# Collector current of a two-layer 4H-SiC base from its Gummel number

## Problem

An npn transistor in 4H-SiC has a neutral base made of two uniform epitaxial layers doped with aluminium. Layer 1 lies on the emitter side, layer 2 on the collector side. The acceptors are partly ionized. I want the base Gummel number $G_B$, the collector current density $J_C$, the pinched-base sheet resistance $R_p$ and the current gain $\beta$.

**Given conditions.** The temperature is 300 K, with $V_{BE}$ = 2.75 V and $V_{BC}$ = 0 V. The widths below are neutral widths at this bias, with the depletion regions already removed. The mobilities in the last two rows are assumed model parameters.

| Quantity | Layer 1 | Layer 2 |
|---|---|---|
| Al density $N_A$ (cm⁻³) | 10¹⁸ | 10¹⁷ |
| Neutral width $w$ (nm) | 200 | 400 |
| Electron mobility $\mu_n$ (cm² V⁻¹ s⁻¹), assumed | 300 | 500 |
| Hole mobility $\mu_p$ (cm² V⁻¹ s⁻¹), assumed | 60 | 90 |

**Band data.** The gap is $E_g$ = 3.26 eV (compiled value, Deguchi 2016). Its temperature is not stated, and I assume that it holds at 300 K. I also assume effective densities of states $N_c$ = 1.7 × 10¹⁹ cm⁻³ and $N_v$ = 2.5 × 10¹⁹ cm⁻³, an acceptor level $E_A$ = 0.2 eV above the valence band, and an acceptor degeneracy $g$ = 4.

**Emitter.** It is uniform, with an assumed free-electron density $n_E$ = 2 × 10¹⁸ cm⁻³, an assumed hole mobility of 80 cm² V⁻¹ s⁻¹ and a given neutral width $W_E$ = 500 nm. Its contact holds the carriers at equilibrium.

**Premises.** Boltzmann statistics and the Einstein relation hold, and the band parameters are uniform. Injection is low, and each base layer is uncompensated and locally neutral. I neglect recombination everywhere except at the emitter contact, and I neglect the variation of each majority quasi-Fermi level in its neutral region and of both quasi-Fermi levels across the depletion regions.

## Solution

### 1. The integral relation

I let $x$ run from the emitter edge of the neutral base, $x=0$, to its collector edge, $x=W=w_1+w_2$. Current densities $J_n$, $J_p$ and the field $E$ are positive along $+x$. I count $J_C$ positive when electrons flow from emitter to collector, so $J_C=-J_n$. With $V_T=k_BT/q$, zero hole current fixes the field:

$$0=q\mu_p pE-qD_p\frac{dp}{dx}\quad\Rightarrow\quad E=\frac{V_T}{p}\frac{dp}{dx}.$$

I put this field into the electron current and use $D_n=\mu_nV_T$:

$$J_n=q\mu_n nE+qD_n\frac{dn}{dx}=\frac{qD_n}{p}\frac{d(np)}{dx}.$$

Without recombination $J_n$ is constant, so

$$\frac{J_C}{q}\int_0^W\frac{p}{D_n}\,dx=(np)_{0}-(np)_{W}.$$

The derivative of $np$ stays finite at the doping step, so $np$ is continuous there. At the two edges $np$ equals $n_i^2e^{V_{BE}/V_T}$ and $n_i^2e^{V_{BC}/V_T}$. This gives the Moll-Ross relation:

$$\boxed{J_C=\frac{qn_i^2}{G_B}\left(e^{V_{BE}/V_T}-e^{V_{BC}/V_T}\right),\qquad G_B=\int_0^W\frac{p}{D_n}\,dx}$$

The integrand contains the free holes $p$, not the aluminium density $N_A$.

### 2. Free holes in each layer

Neutrality equates $p$ to the ionized acceptor density:

$$p=\frac{N_A}{1+p/p_A},\qquad p_A=\frac{N_v}{g}e^{-E_A/k_BT}.$$

This is $p^2+p_Ap-p_AN_A=0$, whose positive root is

$$p=\frac{p_A}{2}\left(\sqrt{1+\frac{4N_A}{p_A}}-1\right).$$

With $V_T$ = 0.0259 V I get $p_A$ = 2.73 × 10¹⁵ cm⁻³, and then:

- Layer 1: $p_1$ = 5.09 × 10¹⁶ cm⁻³, which is 5.09 % of the aluminium.
- Layer 2: $p_2$ = 1.52 × 10¹⁶ cm⁻³, which is 15.2 % of the aluminium.

The more heavily doped layer has the smaller ionized fraction.

Step 2 is plotted here as the free-hole density $p$ against the aluminium density $N_A$, with $T$ = 300 K, $E_A$ = 0.2 eV, $N_v$ = 2.5 × 10¹⁹ cm⁻³ and $g$ = 4 held fixed. At low doping $p$ nearly follows the full-ionization line $p=N_A$, and with increasing doping it falls ever further below it. Both base layers lie where the gap is already wide, and it is wider for layer 1.

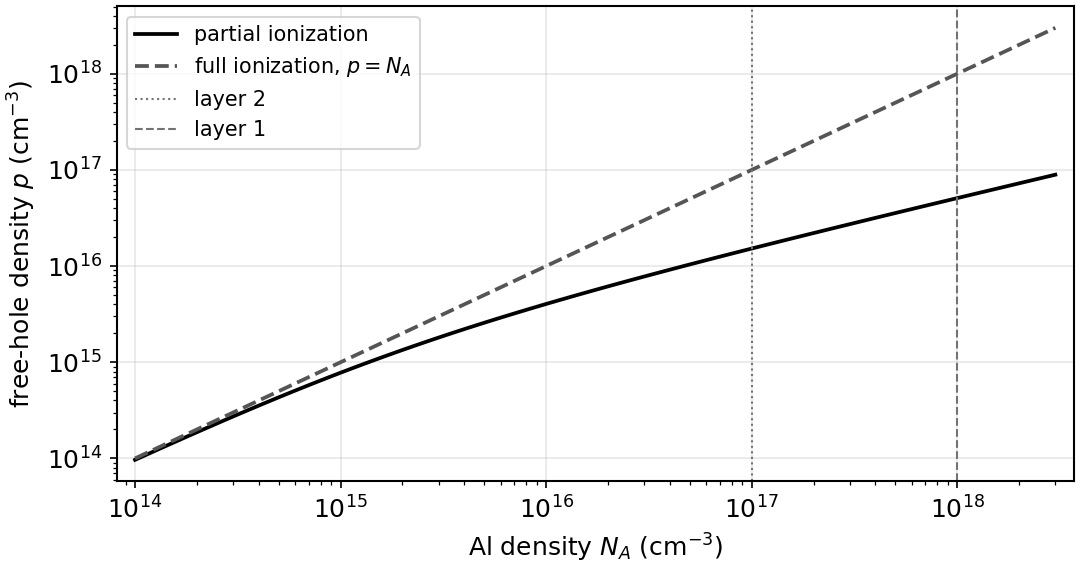

### 3. Gummel number and collector current

The diffusion coefficients are $D_{n1}$ = 7.76 cm² s⁻¹ and $D_{n2}$ = 12.9 cm² s⁻¹. The integral becomes a sum:

$$G_B=G_1+G_2=\frac{p_1w_1}{D_{n1}}+\frac{p_2w_2}{D_{n2}}.$$

The terms are 1.31 × 10¹¹ s cm⁻⁴ and 4.71 × 10¹⁰ s cm⁻⁴, so $G_B$ = **1.78 × 10¹¹ s cm⁻⁴**.

From $n_i^2=N_cN_ve^{-E_g/k_BT}$ I get $n_i^2$ = 7.29 × 10⁻¹⁷ cm⁻⁶. The saturation current density $J_{C0}=qn_i^2/G_B$ has units C · cm⁻⁶ · cm⁴ s⁻¹ = A cm⁻², and its value is 6.55 × 10⁻⁴⁷ A cm⁻². At the stated bias, $J_C$ = **1.03 A cm⁻²** for this model.

If I had put $N_A$ in place of $p$, with the same widths and mobilities, $G_B$ would have come out 16.2 times larger and $J_C$ smaller by the same factor.

**Check of low injection.** Within each uniform layer $n$ falls linearly, so its largest value is at the emitter-side edge of that layer. At $x=0$, $n/p$ = 4.44 × 10⁻⁴. Just inside layer 2, $np$ has dropped by $J_CG_1/q$, which gives $n/p$ = 0.00131. Both ratios are below 1/100, consistent with the premise.

### 4. Link to the pinched-base sheet resistance

The hole sheet conductances of the layers add in parallel:

$$\frac{1}{R_p}=q\left(\mu_{p1}p_1w_1+\mu_{p2}p_2w_2\right).$$

This gives $R_p$ = **5.39 × 10⁴ Ω per square** at the same bias.

If both mobilities were constant through the base, $G_B=\frac{1}{D_n}\int p\,dx$ and $1/R_p=q\mu_p\int p\,dx$ would combine to

$$J_{C0}=q^2n_i^2D_n\mu_pR_p.$$

Here the mobilities differ between layers. I write $\mu_{pi}p_iw_i=(D_{ni}\mu_{pi})\,G_i$, and the same form survives with a mean product:

$$J_{C0}=q^2n_i^2\langle D_n\mu_p\rangle R_p,\qquad \langle D_n\mu_p\rangle=\frac{G_1D_{n1}\mu_{p1}+G_2D_{n2}\mu_{p2}}{G_1+G_2}.$$

The mean is 650 cm⁴ V⁻¹ s⁻². Its weights are positive, so it lies between the two layer products. Knowing $R_p$ and those products, but not the shares $G_i/G_B$, I could still bracket $J_{C0}$ between 4.69 × 10⁻⁴⁷ and 1.17 × 10⁻⁴⁶ A cm⁻².

### 5. Current gain with a transparent emitter

Holes injected into the emitter cross it without recombining and vanish at the contact. The argument of step 1 applies with the carrier roles exchanged. The product $np$ is $n_i^2e^{V_{BE}/V_T}$ at the junction edge and $n_i^2$ at the contact, so

$$J_B=\frac{qn_i^2}{G_E}\left(e^{V_{BE}/V_T}-1\right),\qquad G_E=\int_{\text{emitter}}\frac{n}{D_p}\,dx=\frac{n_EW_E}{D_{pE}}.$$

At $V_{BC}=0$ the collector junction adds no base current, and the bracket in $J_C$ is also $e^{V_{BE}/V_T}-1$. The brackets and $n_i^2$ cancel:

$$\boxed{\beta=\frac{J_C}{J_B}=\frac{G_E}{G_B}}$$

With $D_{pE}$ = 2.07 cm² s⁻¹, $G_E$ = 4.84 × 10¹³ s cm⁻⁴. Hence $J_B$ = 0.00381 A cm⁻² and $\beta$ = **271** for the model. The assumed $N_c$ and the band gap do not affect this gain, while $N_v$ enters through the ionization of the aluminium.